Take free electrons of one spin in a two-dimensional square cell of side $L$, with $b=2\pi/L$ and Hartree units. A twist $\boldsymbol\theta$ shifts the allowed momenta to $\mathbf G+\boldsymbol\theta$, where $\mathbf G$ runs over the reciprocal lattice. Each twist gives a staircase of levels. Together the twists cover momentum space uniformly, so the mean count is a disc's area over $b^2$, which is linear in energy $\varepsilon$.

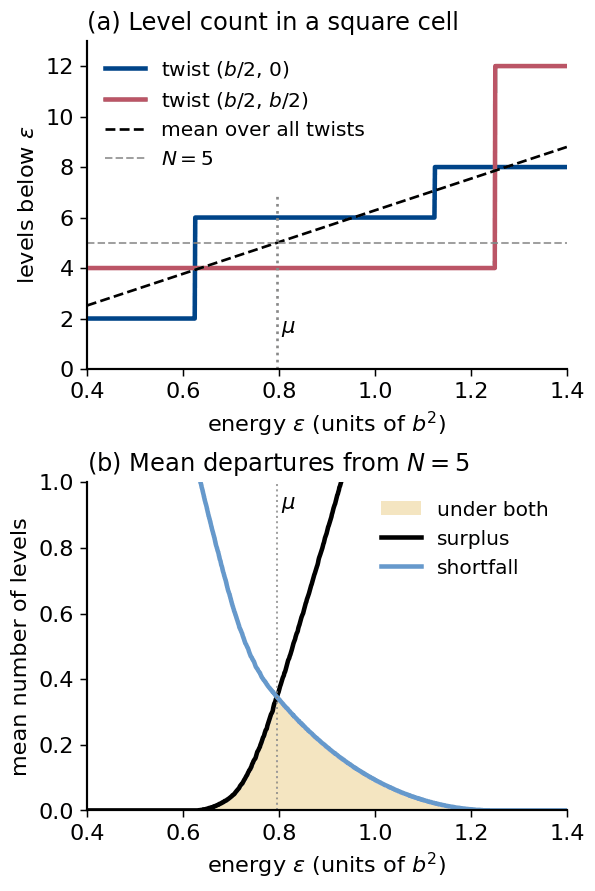

The mean reaches $N=5$ at $\mu$. Filling every level below $\mu$ therefore gives five electrons on average, and the exact energy of the infinite system.

Now insist on five electrons at every twist. In (a), the salmon staircase is one level short at $\mu$: the fifth electron must climb to the next riser, and the horizontal distance is its cost. The blue staircase has one level too many. Emptying it forfeits the distance back to the previous riser, again a cost when energies are measured from $\mu$.

Averaging these distances over all twists gives the shortfall integrated to the right of $\mu$ plus the surplus integrated to the left: the shaded area in (b). Add its heights at $0.7, 0.8,\dots,1.1$ and multiply by $0.1$: fixing the number costs about $0.07\,b^2$, even with the twist average complete.